**The law.** A solid skeleton of relative permittivity $k_m>1$ holds empty spherical pores of widely different sizes. At total porosity $p$ its effective relative permittivity $k_{\rm eff}$ obeys

$$1-p=\frac{k_{\rm eff}-1}{k_m-1}\left(\frac{k_m}{k_{\rm eff}}\right)^{1/3}.$$

The notes below take the premises and steps behind this line one at a time.

### Note 1. What the symbols mean

Fields are static, and the solid is linear, isotropic and lossless. In the skeleton $\mathbf D=\varepsilon_0k_m\mathbf E$; in a pore $\mathbf D=\varepsilon_0\mathbf E$. Angle brackets denote an average over a volume that holds many pores of every size. The effective permittivity is defined by

$$\langle\mathbf D\rangle=\varepsilon_0k_{\rm eff}\langle\mathbf E\rangle .$$

Porosity $p$ is pore volume divided by total volume, so $1-p$ is the solid fraction.

### Note 2. What "hierarchical" supplies

The pores are sorted into generations, from the smallest to the largest. Three premises define the model.

1. **Separated sizes.** Pores of a new generation are so much larger than all earlier ones that the porous material around them acts as a uniform medium. Its permittivity is called $k$; it starts at $k_m$ and changes with each generation.
2. **Small additions.** A new generation fills a fraction $f$ of the new total volume, and $f$ will tend to zero.
3. **A connected host.** The spheres of one generation neither touch nor overlap. The space outside separate balls is connected, so the host surrounds every new pore.

The third premise gives the two constituents different roles: pores are placed in the host, and the host is never placed in a pore.

### Note 3. The field inside one pore

Put one empty sphere of radius $a$ into a host of permittivity $k$, with a uniform field $E_0$ far away. Take the polar axis along that field and let $\Phi$ be the potential, $\mathbf E=-\nabla\Phi$. The solutions of Laplace's equation with the angular dependence $\cos\theta$ are $r\cos\theta$ and $\cos\theta/r^2$. The second is excluded inside, where $\Phi$ must stay finite at the centre. Hence

$$\Phi_{\rm in}=-E_{\rm in}\,r\cos\theta,\qquad \Phi_{\rm out}=-E_0\,r\cos\theta+\frac{A\cos\theta}{r^2}.$$

Continuity of $\Phi$ at $r=a$ gives

$$\frac{A}{a^3}=E_0-E_{\rm in}.$$

There is no free charge on the surface, so the radial component of $\mathbf D$ is continuous:

$$E_{\rm in}=k\left(E_0+\frac{2A}{a^3}\right)=k\,(3E_0-2E_{\rm in}).$$

Solving for the inner field,

$$E_{\rm in}=\eta E_0,\qquad \eta=\frac{3k}{2k+1}.$$

Both boundary conditions hold at every angle, and the far field is the prescribed one. By the uniqueness theorem of electrostatics this is the solution. The inner field is uniform, and it exceeds $E_0$ when $k>1$, because then $3k>2k+1$.

### Note 4. From one field to a permittivity

Let $k'$ be the permittivity after the new generation has been added. The closure assumption is that each new pore responds as if it were alone in a uniform field $E_0$ equal to the mean field in the host. The averages then split by volume:

$$\langle E\rangle=\left[(1-f)+f\eta\right]E_0,\qquad \langle D\rangle=\varepsilon_0\left[(1-f)k+f\eta\right]E_0 .$$

The factor $k$ is missing from the last term because the pore is empty. The ratio of the averages is

$$k'=\frac{(1-f)k+f\eta}{(1-f)+f\eta}.$$

Insert $\eta$ and multiply numerator and denominator by $2k+1$:

$$k'=k\,\frac{2k+1-2f(k-1)}{2k+1+f(k-1)}.$$

Subtracting $k$ leaves

$$k'-k=-\frac{3f\,k(k-1)}{2k+1+f(k-1)}.$$

To first order in $f$,

$$k'-k=-3f\,\frac{k(k-1)}{2k+1}+O(f^2).$$

### Note 5. Why the choice of local field drops out

One could instead take the field acting on a pore to be the overall mean $\langle E\rangle$, or add some correction for neighbouring pores. To see what this changes, start from an identity that needs no closure. In the host $D-\varepsilon_0kE$ vanishes; in the new pores it equals $-\varepsilon_0(k-1)E$. Averaging gives

$$(k'-k)\langle E\rangle=-f(k-1)\,\overline{E}_{\rm pore},$$

where $\overline{E}_{\rm pore}$ is the mean field component inside the new pores. Suppose the acting field is $\left[1+O(f)\right]\langle E\rangle$. Then $\overline{E}_{\rm pore}=\eta\left[1+O(f)\right]\langle E\rangle$. The prefactor $f$ turns the correction into a term of order $f^2$. Every such choice therefore gives the same first-order coefficient, and the differential equation below uses that coefficient alone.

### Note 6. Why $f$ is not the increase of porosity

The new pores fill the fraction $f$ of the new volume. The remaining fraction $1-f$ is old porous material, which already has porosity $p$. Therefore

$$p'=f+(1-f)p,\qquad 1-p'=(1-f)(1-p).$$

The porosity rises by $p'-p=f(1-p)$, so a small step has

$$f=\frac{dp}{1-p}.$$

The denominator accounts for the old pores that a new pore displaces along with solid. Setting $f=dp$ would count all the displaced volume as solid.

The end point exposes that mistake. With $f=dp$, the summed fractions reach 1 at $p=1$, where the correct sum $-\ln(1-p)$ diverges. Note 7 shows that a finite sum leaves $k>1$, although a volume with $p=1$ is empty and must have $k=1$.

### Note 7. The differential equation and its integral

Combining the first-order change of $k$ with the porosity balance gives

$$\frac{dk}{dp}=-\frac{3k(k-1)}{(2k+1)(1-p)},\qquad k(0)=k_m .$$

For $k>1$ the right-hand side is negative, so $k$ falls as pores are added. Separate the variables:

$$\frac{2k+1}{3k(k-1)}\,dk=-\frac{dp}{1-p}.$$

The left-hand fraction splits as

$$\frac{2k+1}{3k(k-1)}=\frac{1}{k-1}-\frac{1}{3k},$$

which is confirmed by the common numerator $3k-(k-1)=2k+1$. Integrate from the dense skeleton, $(0,k_m)$, to the final state, $(p,k_{\rm eff})$:

$$\ln\frac{k_{\rm eff}-1}{k_m-1}-\frac13\ln\frac{k_{\rm eff}}{k_m}=\ln(1-p).$$

All arguments of the logarithms are positive for $k_{\rm eff}>1$ and $p<1$. Exponentiation gives the law stated at the start.

The integral also settles the end-point argument of Note 6. The left-hand side equals minus the summed fractions. If that sum is finite, $k_{\rm eff}-1$ cannot vanish.

### Note 8. Why the neglected squares do not accumulate

The number of generations grows as each $f$ shrinks, so the sum of all the $O(f^2)$ terms has to be controlled. The integral suggests a quantity to follow:

$$J=\frac{k-1}{k^{1/3}(1-p)}.$$

The law says that $J$ keeps its initial value. For a finite step, write $b=(k-1)/(2k+1)$, which lies between 0 and $\tfrac12$ for $k>1$. The step formula of Note 4 gives

$$k'-1=(k-1)\frac{1-f}{1+fb},\qquad \frac{k'}{k}=\frac{1-2fb}{1+fb}.$$

The first relation shows that $k'$ stays above 1. With $1-p'=(1-f)(1-p)$, the factors $1-f$ cancel in the ratio of new to old $J$:

$$\frac{J'}{J}=(1+x)^{-2/3}(1-2x)^{-1/3},\qquad x=fb .$$

The logarithm of this ratio is zero at $x=0$, and its derivative is

$$\frac{d}{dx}\ln\frac{J'}{J}=\frac{2x}{(1+x)(1-2x)} .$$

Let $f\le\tfrac12$, so that $x<\tfrac14$. The derivative is then at most $4x$, and integration gives

$$0\le\ln\frac{J'}{J}\le 2x^2\le\frac{f^2}{2}.$$

Now add up the generations, labelled $j$. Since $f_j\le-\ln(1-f_j)$ and the product of all $1-f_j$ is $1-p$,

$$\sum_j\frac{f_j^2}{2}\le\frac{f_{\max}}{2}\sum_j f_j\le-\frac{f_{\max}}{2}\ln(1-p).$$

At fixed $p<1$ the right-hand side vanishes as the largest fraction $f_{\max}$ tends to zero. The total drift of $J$ vanishes with it, and the law follows as the limit of the discrete construction.

Two further results come from the same lines.

- The individual $f_j$ need not be equal. In the limit the pore-size distribution enters through the total porosity alone, provided that the premises of Note 2 hold.
- The derivative above is positive for $0<x<\tfrac12$, so $J$ grows in every finite step with $0<f<1$. At given $p$, $J$ increases with $k$, as Note 9 shows. A finite number of generations, treated with the closure of Note 4, therefore has a larger permittivity than the differential law.

### Note 9. One root, and how to reach it

The law gives $p$ directly when $k_{\rm eff}$ is known. For the reverse task define $F(k)=(k-1)k^{-1/3}$. Its logarithmic derivative,

$$\frac{d\ln F}{dk}=\frac{2k+1}{3k(k-1)},$$

is positive for $k>1$. Thus $F$ rises continuously from zero at $k=1$ to $F(k_m)$ at $k=k_m$. For each $p$ with $0\le p<1$ there is one solution between 1 and $k_m$, with $k_m$ itself reached at $p=0$.

Set $y=k_{\rm eff}^{1/3}$ and

$$C=(1-p)\,\frac{k_m-1}{k_m^{1/3}} .$$

The law becomes the cubic

$$y^3-Cy-1=0 .$$

Try $y=u+v$. Because $y^3=u^3+v^3+3uv\,y$, the cubic is satisfied if $u^3+v^3=1$ and $uv=C/3$. Then $u^3$ and $v^3$ are the two roots of $t^2-t+C^3/27=0$. For $C^3\le 27/4$ these roots are real, and

$$k_{\rm eff}=\left[\left(\frac12+\sqrt{\frac14-\frac{C^3}{27}}\right)^{1/3}+\left(\frac12-\sqrt{\frac14-\frac{C^3}{27}}\right)^{1/3}\right]^3 .$$

Both brackets under the cube roots are positive when $C>0$, so $y$ is positive. Then $y^3=1+Cy>1$, which identifies it as the physical root.

### Note 10. Where the connected skeleton shows

Let $k_m$ grow without bound at fixed $p<1$, and write $k_{\rm eff}=\xi k_m$. The law reads

$$1-p=\frac{\xi-1/k_m}{1-1/k_m}\,\xi^{-1/3}\;\longrightarrow\;\xi^{2/3},$$

so that

$$\frac{k_{\rm eff}}{k_m}\to(1-p)^{3/2}.$$

The ratio stays positive for every $p<1$.

Compare a stack in which solid layers are separated by empty layers, with the field normal to them. Here $D$ is the same in all layers, and the fields add in proportion to thickness:

$$\frac{1}{k_{\rm stack}}=\frac{1-p}{k_m}+p .$$

For $p>0$, $k_{\rm stack}$ tends to $1/p$, and $k_{\rm stack}/k_m$ tends to zero. The gaps interrupt the solid path along the field. The finite ratio in the hierarchical law expresses the unbroken path that the third premise provides.

Porosity $p$ runs along the horizontal axis of the figure, which shows $k_{\rm eff}/k_m$ and $k_{\rm stack}/k_m$ for fixed skeleton permittivities $k_m=3$ and $k_m=$ 30, together with the limit $(1-p)^{3/2}$. At the larger $k_m$ the hierarchical law lies close to this limit, while the permittivity ratio of the stack drops steeply as soon as gaps appear.

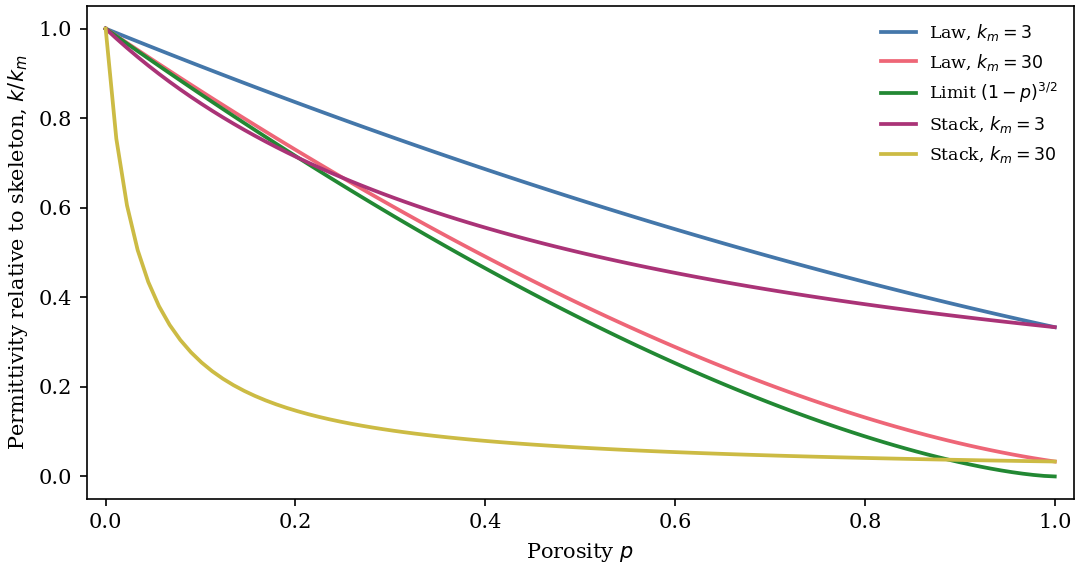

### Note 11. A SiCOH-like film at porosity 0.4

Consider a model film of the SiCOH kind with a wide pore-size distribution, idealised by the premises of Note 2. Its porosity is $p=$ 0.4, and its pores are empty. The skeleton permittivity is an assumed parameter, $k_m=$ 3.0. The cubic has the coefficient

$$C=(1-p)\frac{k_m-1}{k_m^{1/3}},$$

which equals 0.8320. It satisfies $C^3<27/4$, so the closed form of Note 9 applies. It gives $y=$ 1.2721 and

$$k_{\rm eff}=y^3,$$

with the value 2.058.

The finite-step formula of Note 4 shows how this limit is approached. Divide the same porosity among $N$ generations with equal fractions $f=1-(1-p)^{1/N}$, and apply the step $N$ times:

| Generations $N$ | Permittivity of the model film |
|---|---|
| 1 | 2.077 |
| 2 | 2.068 |
| 4 | 2.063 |
| Differential law | 2.058 |

The values fall towards the differential result and stay above it, in agreement with Note 8. Between one generation and the limit, the permittivity of the model film drops by 0.019 at unchanged porosity.